# Containment condition for a pre-amorphising implant

I want the smallest amorphous depth that keeps a dopant implant, as implanted, inside the amorphous layer up to a tolerated fraction $q$. I derive the condition for a sharp, flat interface first. Then I let ions leave through the surface, let the interface be rough, and put numbers to a BF$_2$ implant.

## Premises and conventions

Depth $x$ is measured from the flat wafer surface, $x=0$, and is positive into the solid. My premises are these.

1. **Layer.** The pre-amorphising implant has left an amorphous layer that reaches from the surface to the depth $x_a>0$. Below $x_a$ the solid is crystalline. The dopant implant does not move this interface.
2. **Profile.** The dopant depths follow one Gaussian on both sides of the interface, with projected range $R_p>0$ (the mean) and straggling $s_p>0$ (the standard deviation):
$$n(x)=\frac{D}{\sqrt{2\pi}\,s_p}\exp\!\left[-\frac{(x-R_p)^2}{2s_p^2}\right].$$
3. **Surface loss neglected.** The dose $D$ is the area under the whole Gaussian, $-\infty<x<\infty$. I lift this premise further down.
4. **As implanted.** No diffusion has taken place.
5. **Tolerance.** $0<q<\tfrac12$.

The quantity to be limited is the fraction of $D$ that lies beyond the amorphous layer,
$$f(x_a)=\frac1D\int_{x_a}^{\infty}n(x)\,dx .$$

## The fraction beyond the interface

I substitute $t=(x-R_p)/(\sqrt2\,s_p)$. Then $dx=\sqrt2\,s_p\,dt$, the exponent becomes $-t^2$, and the lower limit becomes $(x_a-R_p)/(\sqrt2\,s_p)$. The prefactors combine to
$$\frac{\sqrt2\,s_p}{\sqrt{2\pi}\,s_p}=\frac1{\sqrt\pi},$$
so that
$$f(x_a)=\frac1{\sqrt\pi}\int_{(x_a-R_p)/(\sqrt2 s_p)}^{\infty}e^{-t^2}dt .$$
With the convention $\operatorname{erfc}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-t^2}dt$ this is
$$f(x_a)=\frac12\operatorname{erfc}\!\left(\frac{x_a-R_p}{\sqrt2\,s_p}\right).\tag{1}$$

Two checks follow at once. For $x_a=R_p$ the argument is zero and $f=\tfrac12$, as the symmetry of the Gaussian about $R_p$ demands. For $x_a\to\infty$, $f\to0$.

## Inverting the fraction

For the inversion I use the standard normal density and its upper tail,
$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad Q(z)=\int_z^\infty\varphi(y)\,dy=\frac12\operatorname{erfc}\!\left(\frac{z}{\sqrt2}\right).$$
Equation (1) then reads $f(x_a)=Q(z_a)$ with $z_a=(x_a-R_p)/s_p$, the distance of the interface from the mean range in units of the straggling.

The derivative is $Q'(z)=-\varphi(z)<0$, so $Q$ is continuous and strictly decreasing. It runs from 1 at $z\to-\infty$ to 0 at $z\to\infty$. Each $q$ between 0 and 1 is therefore reached at exactly one point, which I call the upper-tail normal quantile $z_q$:
$$Q(z_q)=q .$$
Since $Q(0)=\tfrac12$ and $q<\tfrac12$, I have $z_q>0$.

Because $Q$ is strictly decreasing, $Q(z_a)\le Q(z_q)$ holds if and only if $z_a\ge z_q$. Multiplying by $s_p>0$ and adding $R_p$ keeps the direction of the inequality. Hence
$$\boxed{\,f(x_a)\le q\iff x_a\ge R_p+z_q\,s_p\,}\tag{2}$$

Equality on the right gives $f=q$; a strict inequality on the right gives $f<q$. Condition (2) is thus both necessary and sufficient under the five premises. The required depth grows by $z_q$ times any increase in $s_p$, and by one times any increase in $R_p$.

## A closed form on the safe side

The quantile $z_q$ is the root of a transcendental equation. For a hand estimate I want an explicit depth that is sure to suffice. For $z>0$ I shift the integration variable, $y=z+t$, and expand the square:
$$Q(z)=\int_0^\infty\frac{e^{-(z+t)^2/2}}{\sqrt{2\pi}}\,dt
=e^{-z^2/2}\int_0^\infty\varphi(t)\,e^{-zt}\,dt .$$
Since $e^{-zt}<1$ for $t>0$, and since half of the normal density lies at $t>0$,
$$Q(z)<\tfrac12e^{-z^2/2}.$$
I now choose $z_c$ so that the right side equals $q$:
$$z_c=\sqrt{2\ln\frac{1}{2q}} .$$
The logarithm is positive because $q<\tfrac12$. Then $Q(z_c)<q=Q(z_q)$, and the monotonicity of $Q$ gives $z_c>z_q$. So
$$x_a\ge R_p+s_p\sqrt{2\ln\frac1{2q}}\tag{3}$$
is sufficient for containment, but not necessary.

## Lifting the neglect of surface loss

The Gaussian has a part at $x<0$, outside the solid. I now replace premise 3: the ions which the Gaussian places at $x<0$ are lost, and the profile at $x>0$ stays as it is. The parameters $R_p$ and $s_p$ remain those of the full Gaussian, not the mean and standard deviation of the truncated profile.

With $r=R_p/s_p$, the retained dose is
$$D_{\rm ret}=\int_0^\infty n(x)\,dx=D\,Q(-r)=D\,[1-Q(r)],$$
where the last step uses the symmetry of $\varphi$. The dose beyond $x_a$ is unchanged, because $x_a>0$. Measured against the retained dose, the fraction beyond the interface is
$$g(x_a)=\frac{Q(z_a)}{1-Q(r)} .$$
The demand $g\le q$ is the same as $Q(z_a)\le q'$ with a tightened tolerance,
$$q'=q\,[1-Q(r)] .$$
The inversion above applies word for word and gives
$$g(x_a)\le q\iff x_a\ge R_p+z_{q'}\,s_p .\tag{4}$$
Since $q'<q$, we have $z_{q'}>z_q$: a fraction counted against the retained dose needs a deeper layer.

How much deeper follows from the slope of the quantile. Differentiating $Q(z_p)=p$ with respect to $p$ gives $-\varphi(z_p)\,dz_p/dp=1$, so
$$z_{q'}-z_q=\int_{q'}^{q}\frac{dp}{\varphi(z_p)} .$$
To bound the integrand I use, for $z>0$,
$$Q(z)=\int_z^\infty\varphi(y)\,dy<\int_z^\infty\frac{y}{z}\,\varphi(y)\,dy=\frac{\varphi(z)}{z},$$
which holds because $y/z>1$ inside the range and because $y\varphi(y)=-\varphi'(y)$. Setting $z=z_p$ and $Q(z_p)=p$ gives $1/\varphi(z_p)<1/(p\,z_p)$. On the interval $q'\le p\le q$ the quantile satisfies $z_p\ge z_q$, hence $1/\varphi(z_p)<1/(p\,z_q)$. Integrating over $p$ and multiplying by $s_p$, I find the extra depth
$$0<s_p\,(z_{q'}-z_q)<\frac{s_p}{z_q}\ln\frac{1}{1-Q(r)} .\tag{5}$$
The neglect of surface loss therefore has a price that can be bounded from $R_p$, $s_p$ and $z_q$ alone.

## A rough interface

Next I replace the flat interface of premise 1. Let the local interface depth $A$ vary over the wafer as a Gaussian with mean $\bar x_a$ and standard deviation $s_a$. Let the lateral position of an implanted ion be uniform over the wafer and independent of its depth $X$. Then $X$ and $A$ are independent normal variables. I return to premise 3 for the moment.

An ion is beyond the amorphous layer if $X-A>0$. The difference of two independent normal variables is normal; its mean is $R_p-\bar x_a$ and its variance is the sum $s_p^2+s_a^2$. With
$$S=\sqrt{s_p^2+s_a^2}$$
the laterally averaged fraction is
$$\bar f=P(X-A>0)=Q\!\left(\frac{\bar x_a-R_p}{S}\right),$$
and the same inversion gives
$$\bar f\le q\iff\bar x_a\ge R_p+z_q\,S .\tag{6}$$
Roughness enters in quadrature with the straggling.

Both changes can be made together. An ion that is retained and lies beyond the layer satisfies $X>0$ and $X>A$. The probability of both is at most $P(X>A)$. Divided by the retained share $1-Q(r)$, the leaked fraction is at most $\bar f/[1-Q(r)]$. It therefore stays at or below $q$ if
$$\bar x_a\ge R_p+z_{q'}\,S ,\tag{7}$$
which is a sufficient condition.

## Illustration: 5 keV BF$_2$ after Si pre-amorphisation

**Energy of the boron.** I take the molecular mass as the sum of the atomic masses, $m_{\rm B}=$ 11.009 amu and $m_{\rm F}=$ 18.998 amu. I further take it that the molecule breaks up at the surface and that all three atoms keep its velocity $v$. Then $E=\tfrac12(m_{\rm B}+2m_{\rm F})v^2$ and $E_{\rm B}=\tfrac12m_{\rm B}v^2$, so
$$E_{\rm B}=E\,\frac{m_{\rm B}}{m_{\rm B}+2m_{\rm F}} .$$
For $E=$ 5 keV the boron atom enters with 1.12 keV. The range parameters below are those of the boron at this energy, not those of the fluorine.

**Inputs.** For the boron profile I use an assumed range $R_p=$ 6 nm and an assumed straggling $s_p=$ 3.5 nm. For the interface I use an assumed roughness $s_a=$ 1 nm where roughness is included. The resulting depths belong to this model. The dose is $D=$ 10¹⁵ cm$^{-2}$, the tolerated fraction is $q=$ 0.01, and the amorphous depth on offer is 15 nm.

**Quantiles.** Solving $Q(z_q)=q$ gives $z_q=$ 2.326. The share of the Gaussian outside the solid is $Q(r)=$ 0.0432, which tightens the tolerance to $q'=$ 0.00957 and raises the quantile to $z_{q'}=$ 2.343. The explicit estimate uses $z_c=$ 2.797.

**Required depths.**

| Model | Condition | Required depth (nm) |
|---|---|---|
| flat interface, surface loss neglected | (2) | 14.14 |
| flat interface, retained dose | (4) | 14.20 |
| rough interface, surface loss neglected | (6) | 14.47 |
| rough interface, retained dose (sufficient) | (7) | 14.53 |
| flat interface, closed form (sufficient) | (3) | 15.79 |

Counting against the retained dose adds 0.0579 nm to the flat-interface depth, below the bound of 0.0665 nm from (5).

**Decision.** The offered depth of 15 nm meets conditions (2), (4), (6) and (7). It does not meet the closed form (3), which shows in numbers that (3) is sufficient without being necessary.

The comparison of the offered depth with conditions (2), (6) and (3) is plotted over a range of tolerated fractions $q$, with $R_p=$ 6 nm and $s_p=$ 3.5 nm held fixed, and $s_a=$ 1 nm for the rough interface. All three required depths grow as the tolerance is tightened. At $q=$ 0.01 the offered depth lies above the curves of (2) and (6) but below that of the closed form (3).

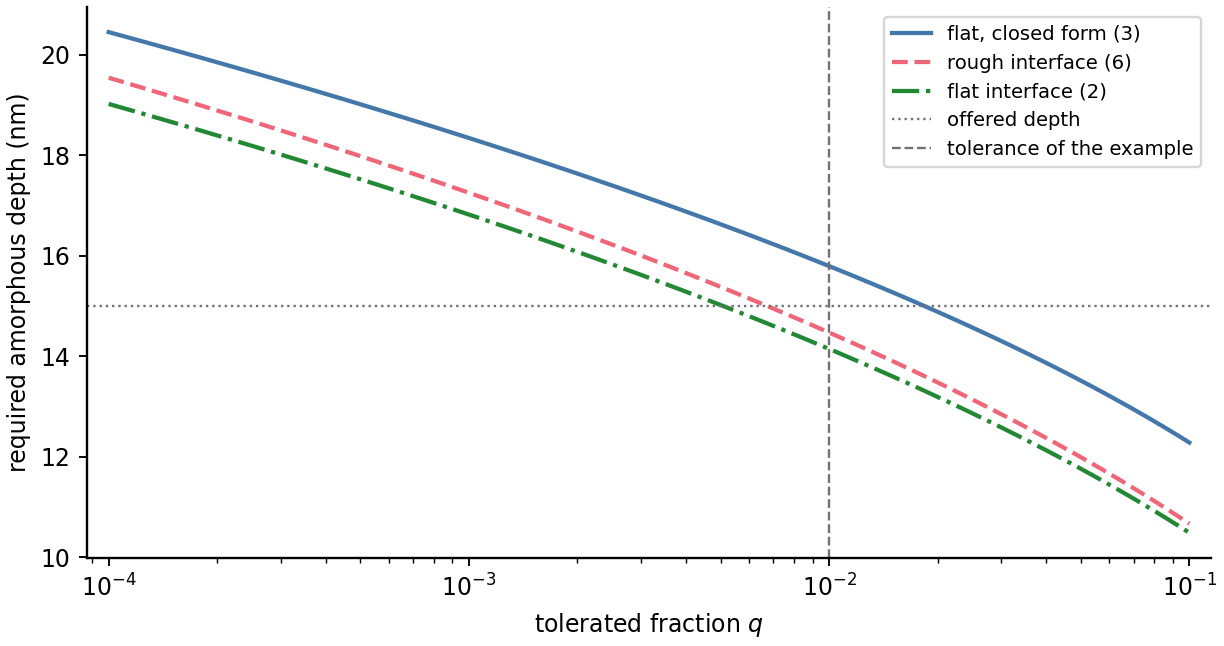

For the flat interface with surface loss neglected, (1) gives a fraction $f=$ 0.00506 beyond the layer, or 5.06 × 10¹² boron atoms per cm$^2$ that start in crystalline silicon. The tolerance would have allowed 1.00 × 10¹³ per cm$^2$. The pre-amorphised layer contains the implant to the required degree in this model, with 0.858 nm to spare over the depth required by (2).